\section*{Recondensation criterion for throttled saturated vapour}

\subsection*{Statement}

Saturated vapour at pressure $P_0$ and temperature $T_0$ passes an adiabatic restriction in steady flow. No shaft work is done, and changes of kinetic and potential energy are set to zero, so the molar enthalpy $h_0$ is conserved. The outlet pressure is $P_0-\delta$ with small $\delta>0$, and the outlet is in phase equilibrium. Let $h_g(P)$ and $h_l(P)$ be the molar enthalpies of saturated vapour and liquid, $T_{\rm sat}(P)$ the saturation temperature, $c_p$ the molar heat capacity of the vapour and $\mu_{JT}=(\partial T/\partial P)_h$ its Joule--Thomson coefficient. A prime denotes $d/dP$ along saturation. Unless stated otherwise, coefficients are taken at $P_0$ on the vapour side. Then
\begin{equation}
\text{liquid forms}\iff \mu_{JT}>T_{\rm sat}'\iff h_g'<0 .
\label{eq:criterion}
\end{equation}
The two inequalities are linked by
\begin{equation}
h_g'=c_p\left(T_{\rm sat}'-\mu_{JT}\right),
\label{eq:link}
\end{equation}
and on the wet side the molar liquid fraction is
\begin{equation}
w=\frac{c_p(\mu_{JT}-T_{\rm sat}')}{h_g-h_l}\,\delta+O(\delta^2).
\label{eq:w}
\end{equation}
If $h_g'$ vanishes only at a single maximum of $h_g$, that maximum is the boundary: starting on its high-pressure side gives liquid, starting on its low-pressure side gives superheated vapour. A start at a maximum with $h_g'=0$ and $h_g''<0$ stays dry. Other points with $h_g'=0$ are excluded from the statement.

\subsection*{Model of a hydrogen chloride cylinder at 20 $^\circ$C}

Hydrogen chloride vapour is taken to leave the cylinder saturated. It is represented by a van der Waals fluid with an assumed critical temperature $T_c$ of 325 K, an assumed critical pressure $P_c$ of 8 MPa and an assumed heat capacity $c_v=kR$ with $k$ equal to 2.5. The numbers below belong to this model. Its equations are
\begin{equation}
P=\frac{RT}{v-b}-\frac{a}{v^2},\qquad
h=kRT+\frac{RTv}{v-b}-\frac{2a}{v},
\end{equation}
with $b=RT_c/(8P_c)$ and $a=27bRT_c/8$.

Put $\xi=b/(v-b)$ and $\theta=RTb/a$, and write the coexisting phases as $\xi_g=fe^{-y}$ and $\xi_l=fe^{y}$. With $D=1+2f\cosh y+f^2$, equal pressures and equal molar Gibbs energies require
\begin{equation}
\theta=\frac{2f(f+\cosh y)}{D^2},\qquad
\theta\,(f\sinh y+y)=\frac{2f\sinh y}{D}.
\end{equation}
Eliminating $\theta$ leaves a linear equation for $f$, whose solution is
\begin{equation}
f=\frac{y\cosh y-\sinh y}{\sinh y\cosh y-y}.
\end{equation}
The condition $\theta=8T_0/(27T_c)$ fixes $y$. The entropy difference of the phases is $s_g-s_l=2yR$, so the Clapeyron equation gives $T_{\rm sat}'=(v_g-v_l)/(2yR)$. For the vapour,
\begin{equation}
\left(\frac{\partial v}{\partial T}\right)_P=
\frac{R/(v-b)}{RT/(v-b)^2-2a/v^3},\qquad
c_p=kR+\frac{RT}{v-b}\left(\frac{\partial v}{\partial T}\right)_P,
\end{equation}
and $\mu_{JT}$ follows from \eqref{eq:jt} below. The results are:

\begin{center}
\begin{tabular}{ll}
saturation pressure $P_0$ & 5.23 MPa\\
$T_{\rm sat}'$ & 13.2 K/MPa\\
$\mu_{JT}$ & 14.9 K/MPa\\
$h_g'$ & −105 J/(mol MPa)\\
temperature at the maximum of $h_g$ & 6.2 $^\circ$C\\
pressure at the maximum of $h_g$ & 4.24 MPa
\end{tabular}
\end{center}

Here $\mu_{JT}$ exceeds $T_{\rm sat}'$, and the cylinder is warmer than the temperature of the maximum. A small pressure drop therefore produces liquid in the model. For a drop of 0.1 MPa, \eqref{eq:w} gives a liquid fraction of 0.216 \%; the full enthalpy balance gives 0.201 \%. At an outlet pressure of 3.27 MPa, below the maximum, $h_g$ has returned to $h_0$ and the liquid fraction is zero again.

\subsection*{First derivation: enthalpy balance between the phases}

Fix the outlet pressure $P=P_0-\delta$. Because $c_p>0$, the enthalpy of stable vapour at this pressure rises with temperature from its value $h_g(P)$ at saturation. Homogeneous vapour thus has $h\geq h_g(P)$. A mixture with molar liquid fraction $w$ has
\begin{equation}
h=(1-w)h_g(P)+w\,h_l(P).
\end{equation}
Since $h_0=h_g(P_0)>h_l(P_0)$, continuity gives $h_0>h_l(P)$ for small $\delta$. The outlet therefore contains liquid exactly when $h_g(P)>h_0$, and then
\begin{equation}
w=\frac{h_g(P_0-\delta)-h_g(P_0)}{h_g(P)-h_l(P)}
=-\frac{h_g'}{h_g-h_l}\,\delta+O(\delta^2).
\label{eq:lever}
\end{equation}
If $h_g'<0$, the numerator is positive for small $\delta$ and liquid forms. If $h_g'>0$, then $h_g(P)<h_0$ and the outlet is superheated.

The outlet contains liquid exactly when $h_g(P)>h_0$, and the figure shows this comparison for the van der Waals model of hydrogen chloride, with $T_c$ = 325 K, $P_c$ = 8 MPa, $k$ = 2.5 and $h_0$ fixed by saturated vapour at 20 $^\circ$C. As the outlet pressure falls from $P_0$ = 5.23 MPa, $h_g$ rises above $h_0$, passes its maximum and returns to $h_0$ at 3.27 MPa. Between these two pressures the outlet is wet; at lower pressures $h_g$ lies below $h_0$ and the outlet is superheated.

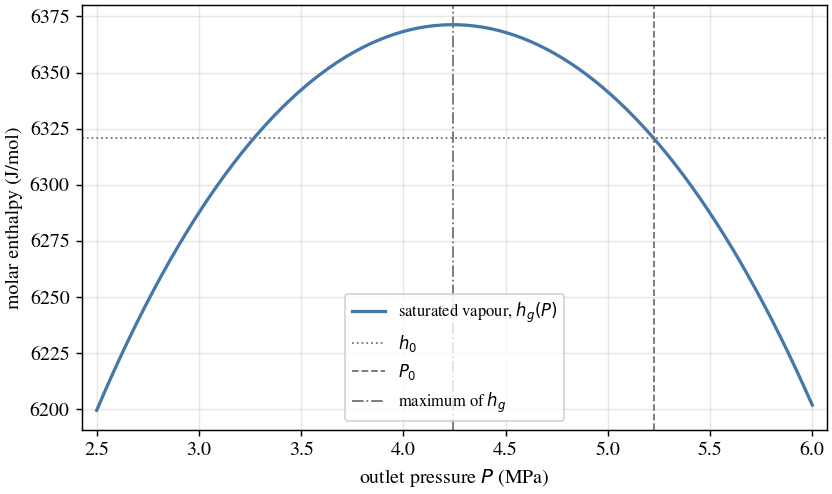

To introduce the Joule--Thomson coefficient, differentiate $h_g(P)=h(T_{\rm sat}(P),P)$:
\begin{equation}
h_g'=c_pT_{\rm sat}'+\left(\frac{\partial h}{\partial P}\right)_T .
\end{equation}
Along a line of constant enthalpy, $0=c_p\,dT+(\partial h/\partial P)_T\,dP$, hence $(\partial h/\partial P)_T=-c_p\mu_{JT}$. Substitution yields \eqref{eq:link}. With $c_p>0$ it makes the two inequalities in \eqref{eq:criterion} equivalent, and inserted in \eqref{eq:lever} it yields \eqref{eq:w}.

At a maximum with $h_g'=0$ and $h_g''<0$,
\begin{equation}
h_g(P_0-\delta)-h_0=\tfrac12h_g''\delta^2+O(\delta^3)<0
\end{equation}
for small $\delta$, so the outlet is dry. This completes the first derivation.

\subsection*{Second derivation: entropy and Gibbs energy}

Hold the expanded fluid as homogeneous vapour, metastable if necessary, and ask whether condensation would raise its entropy. Its temperature $T_h(P)$ satisfies $h(T_h,P)=h_0$, so $dT_h/dP=\mu_{JT}$. Let $g_v$ and $g_l$ be the molar Gibbs energies of the two phases at the same $T$ and $P$, and let
\begin{equation}
A=g_v-g_l,\qquad dA=-\Delta s\,dT+\Delta v\,dP,
\end{equation}
where $\Delta s=s_v-s_l>0$ and $\Delta v=v_v-v_l$. On the saturation line $A=0$, which gives the Clapeyron equation $\Delta v=\Delta s\,T_{\rm sat}'$. Along the throttling path, at $P_0$,
\begin{equation}
\frac{dA}{dP}=\Delta v-\mu_{JT}\Delta s=\Delta s\,(T_{\rm sat}'-\mu_{JT}),
\end{equation}
and therefore
\begin{equation}
A(P_0-\delta)=\Delta s\,(\mu_{JT}-T_{\rm sat}')\,\delta+O(\delta^2).
\label{eq:affinity}
\end{equation}

Equilibrium at fixed total enthalpy and pressure is the state of greatest entropy. Let an amount $dn$ condense. From $dH=T\,dS+V\,dP+g_v\,dn_v+g_l\,dn_l$ with $dH=dP=0$ and $dn_l=-dn_v=dn$,
\begin{equation}
T\,dS=A\,dn .
\end{equation}
If $A>0$, condensation raises the entropy, so homogeneous vapour is not the equilibrium state and the outlet contains liquid.

If $A<0$, write $T=T_h$ and consider $h_i-Ts_i$ for a part of the fluid in either phase at temperature $T_i$ and pressure $P$. Its derivative with respect to $T_i$ is $c_{p,i}(1-T/T_i)$, so within each phase its minimum lies at $T_i=T$. The lower of the two minima is $g_v$. Averaging over all parts of any state with enthalpy $h_0$ and molar entropy $s$ gives $h_0-Ts\geq g_v=h_0-Ts_v$, hence $s\leq s_v$, with equality for vapour alone. The outlet is dry. Equation \eqref{eq:affinity} now proves the first equivalence in \eqref{eq:criterion} whenever $\mu_{JT}\neq T_{\rm sat}'$.

For the enthalpy form, combine $dh=T\,ds+v\,dP$ with the Maxwell relation $(\partial s/\partial P)_T=-(\partial v/\partial T)_P$:
\begin{equation}
dh=c_p\,dT+\left[v-T\left(\frac{\partial v}{\partial T}\right)_P\right]dP .
\end{equation}
Setting $dh=0$ gives
\begin{equation}
c_p\mu_{JT}=T\left(\frac{\partial v}{\partial T}\right)_P-v,
\label{eq:jt}
\end{equation}
while following the saturation line gives $h_g'=c_pT_{\rm sat}'-c_p\mu_{JT}$, which is \eqref{eq:link}.

The boundary follows from two integrals at fixed outlet pressure:
\begin{equation}
A=\int_{T_h}^{T_{\rm sat}}\Delta s\,dT,\qquad
h_g(P)-h_0=\int_{T_h}^{T_{\rm sat}}c_p\,dT .
\end{equation}
Both integrands are positive, so $A$ and $h_g(P)-h_0$ have the same sign. At a maximum with $h_g''<0$ the second quantity is negative for small $\delta$. Thus $A<0$ and the outlet is dry.

\subsection*{What each route assumes}

Both routes assume a pure fluid with liquid and vapour as its two phases, conserved enthalpy, an equilibrium outlet, and a starting point below the critical point where the saturation functions are smooth and $c_p$ is finite and positive.

The first route further assumes $h_g>h_l$ and uses stable states alone. It needs the energy balance and the mixture rule, but neither the Clapeyron equation nor a Maxwell relation.

The second route further assumes that both phases can be continued smoothly a short way across the saturation line, with positive heat capacities and $\Delta s>0$. It needs the maximum-entropy principle, equality of Gibbs energies at saturation, and the additivity of enthalpy and entropy over the parts of the fluid.